\section*{A screened interaction from its vertex corrections}

Take a paramagnetic electron gas at zero temperature with $r_s=2.07$, the density of aluminium. In Hartree atomic units $k_F=(9\pi/4)^{1/3}/r_s$, $E_F=k_F^2/2$ (here 11.7 eV), and the Fermi-level density of states per spin is $N=k_F/(2\pi^2)$. Energies are counted from $E_F$. The model consists of free-electron propagators, with energies $\varepsilon_k$ and occupations $n_k$, and the static interaction
\begin{equation}
W(q)=\frac{4\pi\lambda}{q^2+\kappa^2},\qquad \lambda,\kappa>0 .
\end{equation}
Two results of a diagram calculation, made for this exercise and rounded, are given with independent standard errors:
\begin{align}
\gamma&=P^{(1)}/P^{(0)}=0.292\pm0.003,\\
B&=\lim_{E\to0^+}\frac{\mathrm{Im}\,\Sigma^{(2)}(k_F,E)}{E^2}=(4.84\pm0.05)\ \mathrm{meV/eV^2}.
\end{align}
Here $P^{(0)}$ is the polarization bubble and $P^{(1)}$ its first-order exchange insertion, both static and at long wavelength. $\Sigma^{(2)}$ is the skeleton self-energy of second order in $W$. Find $\lambda$, $\kappa$ and their errors, answering each question before reading on.

\subsection*{1. Iterate the vertex}

Write $1=(\mathbf r_1,t_1)$, let $G$ be the time-ordered propagator of one spin, and integrate over indices absent from the left side. Hedin's equations read
\begin{align}
\Sigma(1,2)&=iG(1,3)W(1,4)\Gamma(3,2;4),\\
P(1,2)&=-2iG(1,3)G(4,1)\Gamma(3,4;2),\\
\Gamma(1,2;3)&=\delta(1,2)\delta(1,3)+\frac{\delta\Sigma(1,2)}{\delta G(4,5)}G(4,6)G(7,5)\Gamma(6,7;3).
\end{align}

\emph{Predict: what does one iteration from $\Sigma=iGW$ produce?}

At fixed $W$ the kernel is $iW(1,2)\delta(1,4)\delta(2,5)$. The omitted derivative $\delta W/\delta G=W(\delta P/\delta G)W$ first enters $\Sigma$ at third order. With the bare vertex on the right, the corrections are
\begin{align}
\Gamma^{(1)}(1,2;3)&=iW(1,2)G(1,3)G(3,2),\\
P^{(1)}(1,2)&=2G(1,3)G(3,2)G(2,4)G(4,1)W(3,4),\\
\Sigma^{(2)}(1,2)&=-G(1,3)G(3,4)G(4,2)W(1,4)W(3,2).
\end{align}
Two $W$ lines can pair four vertices on the open electron line in three ways: consecutive (reducible), nested (an insertion in $G$) or crossed. A closed loop gives a Hartree term or an insertion already contained in $W$. The crossed diagram $\Sigma^{(2)}$, called G3W2, is therefore the only skeleton diagram of second order.

\subsection*{2. Evaluate the first datum}

\emph{Predict: does the insertion increase or decrease $|P|$?}

At zero transferred frequency,
\begin{equation}
i\int\frac{d\omega}{2\pi}G_{\mathbf k}(\omega)G_{\mathbf k+\mathbf q}(\omega)
=-\frac{n_{\mathbf k}-n_{\mathbf k+\mathbf q}}{\varepsilon_{\mathbf k}-\varepsilon_{\mathbf k+\mathbf q}}
\;\xrightarrow{q\to0}\;\delta(\varepsilon_k).
\end{equation}
Thus $P^{(0)}=-2N$ and $P^{(1)}=-2N^2\langle W\rangle$, averaged over momentum transfers on the Fermi sphere. Write such a transfer as $2k_Fx$; its weight is $2x\,dx$ on $0\le x\le1$. With $s=\kappa/(2k_F)$ and $w=\lambda/(2\pi k_F)$ we have $NW=w/(x^2+s^2)$, so
\begin{equation}
\gamma=wL,\qquad L=\ln(1+s^{-2}).
\end{equation}
Since $\gamma>0$, the insertion increases $|P|$.

\subsection*{3. Evaluate the second datum}

\emph{Predict: damping above the Fermi level means $\mathrm{Im}\,\Sigma<0$. Which sign has G3W2?}

A static $W$ sets $t_4=t_1$ and $t_3=t_2$. For $t=t_1-t_2>0$, insert $G_k(t)=-i(1-n_k)e^{-i\varepsilon_kt}$ and $G_k(-t)=in_ke^{i\varepsilon_kt}$. The Fourier transform over $t>0$ is
\begin{equation}
-\int\frac{d^3k_1\,d^3k_2}{(2\pi)^6}\,
\frac{W(|\mathbf k_1-\mathbf k|)W(|\mathbf k_2-\mathbf k|)(1-n_1)(1-n_2)n_p}{E+\varepsilon_p-\varepsilon_1-\varepsilon_2+i0},
\end{equation}
where $\mathbf p=\mathbf k_1+\mathbf k_2-\mathbf k$. The part from $t<0$ has its poles at $E<0$. For $E>0$ the imaginary part thus carries $+\pi\delta(E+\varepsilon_p-\varepsilon_1-\varepsilon_2)$: G3W2 opposes damping.

As $E\to0$, the region $\varepsilon_1,\varepsilon_2>0$, $\varepsilon_1+\varepsilon_2<E$ supplies $E^2/2$, and all momenta approach the Fermi sphere. For transfers $2k_Fx$ and $2k_Fy$ with relative azimuth $\phi$ about $\mathbf k$,
\begin{align}
\varepsilon_p&=8E_Fxy\left[xy+\sqrt{(1-x^2)(1-y^2)}\cos\phi\right],\\
\langle\delta(\varepsilon_p)\rangle_\phi&=\frac{1}{8\pi E_Fxy\sqrt{1-x^2-y^2}}
\end{align}
for $x^2+y^2<1$; outside, the average vanishes. With the weight $4xy\,dx\,dy$,
\begin{equation}
B=\frac{w^2J}{4E_F},\qquad
J=\int_0^1\!dx\int_0^{\sqrt{1-x^2}}\!\frac{dy}{(x^2+s^2)(y^2+s^2)\sqrt{1-x^2-y^2}}.
\end{equation}
Integrating over $y$, then $x$, gives
\begin{equation}
J=\frac{\pi}{2s}\int_0^1\frac{dx}{(x^2+s^2)\sqrt{1+s^2-x^2}}
=\frac{\pi\arctan(1/r)}{s^2r},\qquad r=\sqrt{1+2s^2}.
\end{equation}

\subsection*{4. Invert}

\emph{Predict: which combination of the data eliminates $\lambda$, and does it fix $\kappa$ uniquely?}

The datum $\gamma$ is linear in $w$ and $B$ is quadratic, so
\begin{equation}
\frac{4E_FB}{\gamma^2}=F(s)\equiv\frac{J}{L^2}.
\end{equation}
Define the logarithmic slopes
\begin{align}
\ell&=-\frac{d\ln L}{d\ln s}=\frac{2}{(1+s^2)L},\\
h&=\frac{d\ln F}{d\ln s}=2\ell-2-\frac{2s^2}{r^2}-\frac{s^2}{r(1+s^2)\arctan(1/r)}.
\end{align}
The inequalities $L>2/r^2$ and $\arctan(1/r)<1/r$ give $h<-s^2/[(1+s^2)r^2]<0$. Hence $F$ falls monotonically, from infinity at $s\to0$ to $\pi/2$ at $s\to\infty$, and data with $4E_FB/\gamma^2>\pi/2$ have a unique solution.

Our data give $F=2.66$, whose root is $s=0.519$. Then $w=\gamma/L=0.188$, $\kappa=2k_Fs$ and $\lambda=2\pi k_Fw$.

\subsection*{5. Carry the errors through}

\emph{Predict: are the parameters as precise as the data?}

At fixed density and to first order in the errors,
\begin{equation}
\delta\ln\kappa=\frac{\delta\ln B-2\,\delta\ln\gamma}{h},\qquad
\delta\ln\lambda=\delta\ln\gamma+\ell\,\delta\ln\kappa .
\end{equation}
For independent data, the relative standard errors $\sigma$ and the correlation coefficient $\rho$ of the parameters follow:
\begin{align}
\sigma_\kappa^2&=\frac{\sigma_B^2+4\sigma_\gamma^2}{h^2},\qquad
\sigma_\lambda^2=\left(1-\frac{2\ell}{h}\right)^2\sigma_\gamma^2+\frac{\ell^2}{h^2}\sigma_B^2,\\
\rho&=\frac{\ell\sigma_\kappa^2-2\sigma_\gamma^2/h}{\sigma_\kappa\sigma_\lambda}.
\end{align}
Here $h=-0.570$ and $\ell=1.02$. The data errors $\sigma_\gamma=1.0\%$ and $\sigma_B=1.0\%$ grow to $\sigma_\kappa=4.0\%$ and $\sigma_\lambda=5.0\%$. The model's parameters are
\begin{equation}
\kappa=(18.2\pm0.7)\ \mathrm{nm^{-1}},\qquad
\lambda=1.10\pm0.06,
\end{equation}
with $\rho=0.996$. The combination $\lambda\kappa^{-\ell}$, with $\ell$ held at its fitted value, keeps the smaller relative error $\sigma_\gamma$.

\emph{Predict: what happens for a much shorter-ranged interaction?}

For $s\gg1$, expansion gives $F\simeq(\pi/2)[1+1/(3s^2)]$ and $h\simeq-2/(3s^2)$. At fixed relative data errors, $\sigma_\kappa$ grows as $s^2$: to leading order both diagrams then measure the same contact strength, $NW(0)=w/s^2$.

The curve $F(s)$ crosses the data value $2.66$ once, at $s=0.519$, and then flattens toward the contact limit $\pi/2$, where a small error in $F$ would shift the root a long way. The large-$s$ expansion, drawn with it, approaches the full result on the right but lies well above it at the fitted $s$, so our data need the full expression.

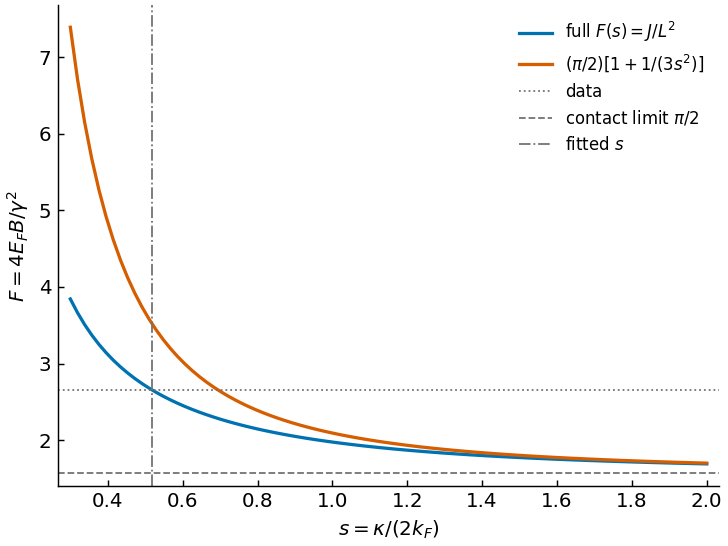

